\section*{Turn-off loss with a self-snubbing junction capacitance}

\paragraph{Question.}
A model SiC MOSFET rated at 3.3 kV turns off $I=15$ A from a bus at $V_b=1800$ V, with current fall time $t_f=20$ ns. How does the channel loss $E$ respond to each single change? (a) $I$ rises to 18 A; (b) $t_f$ is halved; (c) the junction area $A$ is doubled; (d) the drift doping $N$ is halved; (e) $V_b$ rises to 2400 V; (f) $I$ is tripled.

\paragraph{Model.}
The load current $I$ is constant. The channel carries $I(1-t/t_f)$, with $t_f$ set independently by the gate drive. The rest charges a single output capacitance from $V=0$ until an ideal diode clamps $V$ at $V_b$. Take a one-sided abrupt junction of permittivity $\varepsilon$, without built-in voltage, punch-through or breakdown. With $q$ the elementary charge,
\begin{equation}
Q=2k\sqrt{V},\qquad C=\frac{dQ}{dV}=kV^{-1/2},\qquad k=A\sqrt{q\varepsilon N/2}.
\end{equation}
Assume $A=0.2\,\mathrm{cm^2}$, $N=3 \times 10^{15}\,\mathrm{cm^{-3}}$ and $\varepsilon=10\,\varepsilon_0$, so $k=2.92\,\mathrm{nF\,V^{1/2}}$.

\paragraph{Loss.}
Before clamping, $Q=It^2/(2t_f)$. With $u=t/t_f$,
\begin{equation}
V=V_fu^4,\qquad V_f=\frac{I^2t_f^2}{16k^2}.
\end{equation}
For $V_f\le V_b$,
\begin{equation}\label{eq:free}
E=It_fV_f\int_0^1(1-u)u^4\,du=\frac{It_fV_f}{30}=\frac{I^3t_f^3}{480k^2}.
\end{equation}
For $V_f>V_b$ the clamp acts from $u=s=(V_b/V_f)^{1/4}$ onward:
\begin{equation}\label{eq:clamp}
\begin{split}
E&=It_fV_b\left[\int_0^s(1-u)\frac{u^4}{s^4}\,du+\int_s^1(1-u)\,du\right]\\
&=It_fV_b\left(\frac12-\frac{4s}{5}+\frac{s^2}{3}\right).
\end{split}
\end{equation}

\paragraph{Reasoning.}
Initially $V_f=661$ V, below half of $V_b$. Changes (a)--(e) at most double $V_f$, so \eqref{eq:free} applies: $E\propto I^3t_f^3/(A^2N)$.
\begin{itemize}
\item[(a)] The channel charge grows as $I$ and the voltage it crosses as $I^2$: $E$ rises by the factor $(6/5)^3$.
\item[(b)] The channel charge is halved and the voltage quartered: $E$ falls to $1/8$.
\item[(c)] Doubling $k$ quarters the voltage at given charge: $E$ falls to $1/4$.
\item[(d)] Halving $k^2$ doubles the voltage: $E$ doubles.
\item[(e)] The channel is off before $V$ reaches either bus voltage: $E$ is unchanged.
\item[(f)] $V_f$ grows ninefold and exceeds $V_b$. The clamp holds the factor below the cubic value $27$; tripled current at higher voltage puts it above $3$.
\end{itemize}

\paragraph{Calculation.}
Case (f) uses \eqref{eq:clamp} with $s=0.742$, the others \eqref{eq:free}; $E_0$ is the initial loss.
\begin{center}
\begin{tabular}{lrrr}
\hline
Case & $V_f$ (V) & $E$ ($\mu$J) & $E/E_0$\\
\hline
initial & 661 & 6.61 & 1\\
(a) & 952 & 11.4 & 1.73\\
(b) & 165 & 0.826 & 0.125\\
(c) & 165 & 1.65 & 0.250\\
(d) & 1322 & 13.2 & 2\\
(e) & 661 & 6.61 & 1\\
(f) & 5948 & 146 & 22.1\\
\hline
\end{tabular}
\end{center}

\paragraph{Changing the capacitance law.}
For constant $C$, $V=It_fu^2/(2C)$. Provided $It_f/(2C)\le V_b$,
\begin{equation}
E=\frac{I^2t_f^2}{2C}\int_0^1(1-u)u^2\,du=\frac{I^2t_f^2}{24C}.
\end{equation}
Choose $C=2k/\sqrt{V_b}=138$ pF, which holds the junction's charge at $V_b$. At any smaller charge its voltage exceeds the junction's, so the loss must rise. At the initial $I$ and $t_f$ the fall ends at 1091 V, below $V_b$, and $E=27.3\,\mu$J, or 4.13 times $E_0$. The responses are weaker: with $C\propto A$, changes (a), (b) and (c) give factors 1.44, $1/4$ and $1/2$.

Compared with the constant capacitance of 138 pF, the junction gives the lower loss at every load current plotted, with $t_f=20$ ns, $V_b=1800$ V and the initial $A$ and $N$ held fixed. Up to $I=24.8$ A, where both voltages just reach $V_b$ at the end of the fall, the loss grows as $I^3$ for the junction and as $I^2$ for constant $C$. At higher currents the clamp acts on both: the junction's loss drops below the cubic law, and the ratio of the two losses shrinks further.

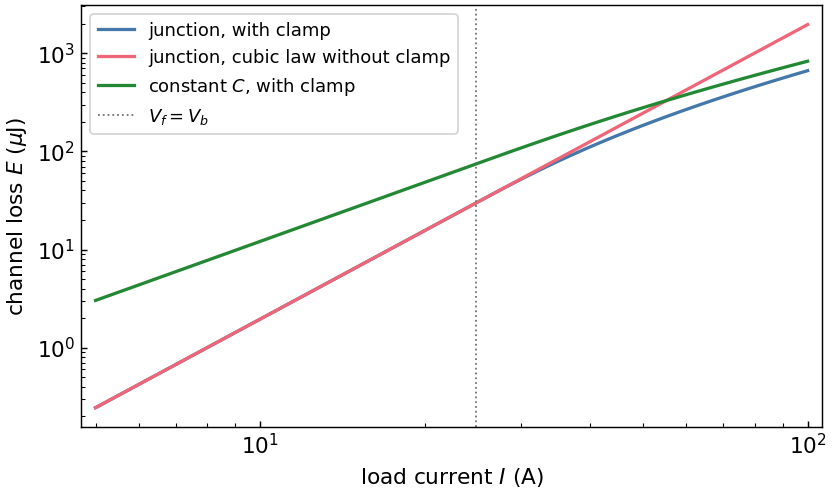

